Demagnetising factors and shape anisotropy of a spheroid: comments in the margin

Conventions. SI units, B = μ0(H + M). The body stands alone in empty space, carries no currents, and its magnetisation M is uniform. Half-axes are a_x, a_y, a_z. For a spheroid a_x = a_y = a, a_z = c, the symmetry axis is z, and m = c/a is the aspect ratio.

PROBLEM 1. Beside "H_d = −N M": why is the field inside an ellipsoid uniform?

Solution. Take the integral ψ(r) = ∫ dV'/|r − r'| over the body. It obeys ∇²ψ = −4π inside and 0 outside. The scalar potential φ, with H_d = −∇φ, must obey ∇²φ = ∇·M, surface included, and vanish at infinity. Hence

φ = −(1/4π) M·∇ψ.

So H_d is uniform for every direction of M if ∇ψ is linear in r.

Put the origin of spherical coordinates at the interior point r, and let n be the unit vector towards the source point. Since ∇(1/|r − r'|) = n/ρ² with ρ = |r − r'|, the factor ρ² of the volume element cancels:

∇ψ = ∫ n R(n) dΩ,

where R(n) is the distance from r to the surface along n. Inserting r + R n into the equation of the ellipsoid gives A R² + 2B R + C = 0 with

A = Σ n_i²/a_i², B = Σ x_i n_i/a_i², C = Σ x_i²/a_i² − 1.

Inside, C < 0, so there is one positive root:

R = [−B + √(B² − AC)]/A.

Now reverse n. A and the square root keep their values, while B changes sign. Multiplied by n, the square-root term is odd and integrates to zero. What is left is linear in r:

∂ψ/∂x_i = −Σ_j (x_j/a_j²) ∫ n_i n_j/A dΩ.

Terms with i ≠ j vanish, because reflecting n_i alone leaves A unchanged. Therefore ∂ψ/∂x_i = −4π N_i x_i, with

N_i = (1/4π) ∫ (n_i²/a_i²)/A dΩ.

Then φ = Σ N_i M_i x_i, and H_d,i = −N_i M_i at every interior point.

PROBLEM 2. Beside "N_x + N_y + N_z = 1": where does the sum rule come from, and what does it leave to compute for a spheroid?

Solution. Add the three integrals. The numerators n_i²/a_i² add up to A, the integrand becomes 1, and the solid angle 4π cancels the prefactor.

For a spheroid N_x = N_y by symmetry, so

N_x = (1 − N_z)/2,

and one integral remains. With u = n_z, A = (1 − u²)/a² + u²/c². The azimuth gives 2π, and the integrand is even in u:

N_z = ∫₀¹ u² du / [m²(1 − u²) + u²].

This form holds for every m > 0, elongated or flat. The size of the body has dropped out.

PROBLEM 3. Beside the logarithm: carry out the integral, and say what becomes of the logarithm when m < 1.

Solution. Let m > 1 and k = √(m² − 1). The denominator is m² − k²u². Write u² = [m² − (m² − k²u²)]/k² to get

N_z = (1/k²) [m² ∫₀¹ du/(m² − k²u²) − 1] = (1/k²) [(m/k) artanh(k/m) − 1].

The step to the logarithm uses (m + k)(m − k) = 1:

artanh(k/m) = ½ ln[(m + k)/(m − k)] = ln(m + k).

Hence, for m > 1,

N_z = [m ln(m + √(m² − 1))/√(m² − 1) − 1]/(m² − 1).

For m < 1 set q = √(1 − m²). The denominator is now m² + q²u², and the same division gives an arctangent, with arctan(q/m) = arccos m:

N_z = [1 − m arccos(m)/√(1 − m²)]/(1 − m²).

The two results are one function. Putting k = iq into the first gives ln(m + iq) = i arccos m, the factors i cancel in the quotient, and k² = −q² reverses the outer sign.

PROBLEM 4. Beside "limits 1/3, 0, 1": the closed forms read 0/0 at m = 1, and the disc lies outside the range of the logarithmic one. Obtain the limits safely.

Solution. Go back to the integral of Problem 2.

Sphere: at m = 1 the denominator is 1, so N_z = ∫₀¹ u² du = 1/3. For the slope put m² = 1 + δ. To first order the integrand is u² − δ u²(1 − u²), whose integral is 1/3 − 2δ/15. With δ ≈ 2(m − 1),

N_z ≈ 1/3 − 4(m − 1)/15 near the sphere.

Needle: as m → ∞ the integrand tends to 0 for each u < 1 and stays below u², so N_z → 0. The closed form supplies the leading behaviour, N_z ≈ (ln 2m − 1)/m².

Disc: as m → 0 the integrand tends to 1 for each u > 0 and never exceeds 1, so N_z → 1. Expanding the arccosine form gives N_z ≈ 1 − πm/2.

The order of the values between these limits also follows. For 0 < u < 1 the denominator grows with m, so N_z falls steadily. An elongated spheroid has N_z < 1/3, a flat one N_z > 1/3.

PROBLEM 5. Beside the energy: why does a factor ½ stand in −½ μ0 M·H_d, when a moment in an applied field has none?

Solution. H_d is produced by M itself. Its energy is that of the field,

E_d = (μ0/2) ∫ H_d² dV, taken over all space.

Because H_d = −∇φ and ∇·B = 0, the product B·H_d equals −∇·(φB). Both φ and the normal part of B are continuous at the surface of the body. At a large distance r, φB falls as 1/r⁵ while the area grows as r². So ∫ B·H_d dV = 0. Inserting B = μ0(H_d + M) gives ∫ H_d² dV = −∫ M·H_d dV, and

E_d = −(μ0/2) ∫ M·H_d dV = (μ0 V/2) Σ N_i M_i²,

with V the volume of the body.

A sphere of radius s shows the bookkeeping. Inside, H_d = −M/3 contributes 4πM²s³/27 to ∫ H_d² dV. The dipole field outside contributes 8πM²s³/27. The sum is M²V/3, as the formula demands, and two thirds of the energy lies outside the body.

PROBLEM 6. Beside "K_sh": turn the energy into an anisotropy constant, and fix its sign.

Solution. Let M have magnitude Ms and make the angle θ with z. The energy density is

e = (μ0 Ms²/2)(N_z cos²θ + N_x sin²θ) = (μ0 Ms²/2) N_z + K_sh sin²θ,

K_sh = (μ0 Ms²/2)(N_x − N_z).

Replacing N_x by (1 − N_z)/2 turns the bracket into (1 − 3N_z)/2. Here the second factor ½ enters:

K_sh = μ0 Ms² (1 − 3N_z)/4.

By Problem 4, K_sh > 0 for m > 1, and the long axis is easy. For m < 1, K_sh < 0, and M prefers the equatorial plane. For the sphere K_sh = 0: its demagnetising energy is not zero, but it does not depend on direction. The extremes are μ0Ms²/4 for the needle and −μ0Ms²/2 for the disc.

N_z is larger than N_x for a flat spheroid and smaller for an elongated one, as the plot of both factors against the aspect ratio m shows. The curves cross at the sphere, m = 1, where both equal 1/3. The difference N_x − N_z, multiplied by μ0Ms²/2, is K_sh, so the crossing is where the anisotropy changes sign.

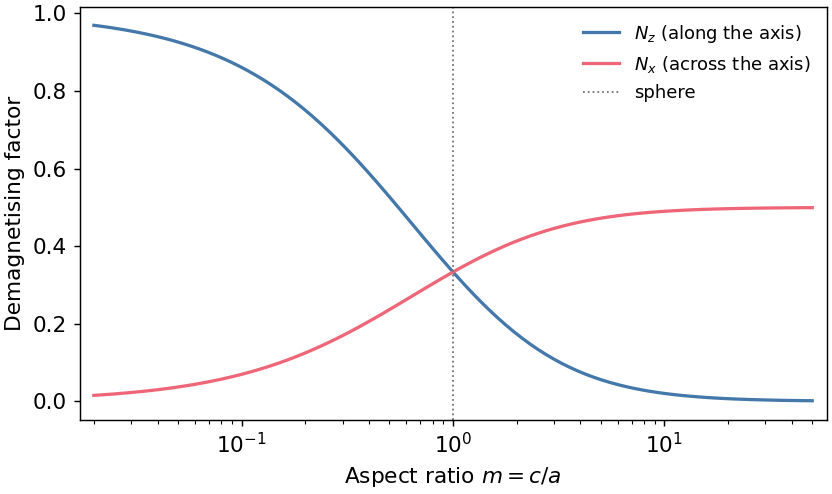

PROBLEM 7. Beside the flat case: the free layer of a model magnetic memory cell is treated as an oblate spheroid with assumed thickness 2 nm, assumed diameter 50 nm and assumed magnetisation 10⁶ A/m. What further uniaxial anisotropy K_u makes the layer normal its easy axis?

Solution. Here m = 0.0400, so the arccosine form applies: N_z = 0.940. The shape term is K_sh = −5.72 × 10⁵ J/m³.

With e = (K_sh + K_u) sin²θ + constant, the normal is the easy axis when K_u > −K_sh, that is, above 5.72 × 10⁵ J/m³. The disc limit N_z = 1 would ask for 6.28 × 10⁵ J/m³. The finite diameter lowers the demand because it makes N_z smaller than 1.

PROBLEM 8. Beside the acicular particle: a γ-Fe₂O₃ particle of aspect ratio 6 is modelled as a prolate spheroid with assumed magnetisation Ms = 4 × 10⁵ A/m. M stays uniform as it turns, and shape is taken as the one source of anisotropy. Find the demagnetising factors, K_sh, and the reversed axial field at which M loses its stability.

Solution. The factors follow from m alone:

N_z = 0.04323, N_x = N_y = 0.4784.

The leading needle form of Problem 4 would give N_z = 0.04125.

The anisotropy constant is

K_sh = 4.37 × 10⁴ J/m³,

which is 87.0 percent of the needle value μ0Ms²/4 for the same Ms. Since K_sh > 0, the long axis is easy.

For the stability, let M point along +z and apply a field of magnitude H along −z. The applied field is external to the particle, so its energy carries no factor ½:

e = K_sh sin²θ + μ0 Ms H cosθ + constant.

The second derivative at θ = 0 is 2K_sh − μ0MsH. It reaches zero at

H_K = 2K_sh/(μ0Ms) = (N_x − N_z) Ms = 1.74 × 10⁵ A/m,

or μ0H_K = 0.219 T.

The middle expression explains the size of H_K. Magnetised along its axis, the particle has a demagnetising field of magnitude N_zMs = 1.73 × 10⁴ A/m. Magnetised across it, the magnitude is N_xMs = 1.91 × 10⁵ A/m. The field at which stability is lost is the difference of the two. Under the stated premises it depends on Ms and m, not on the length of the particle.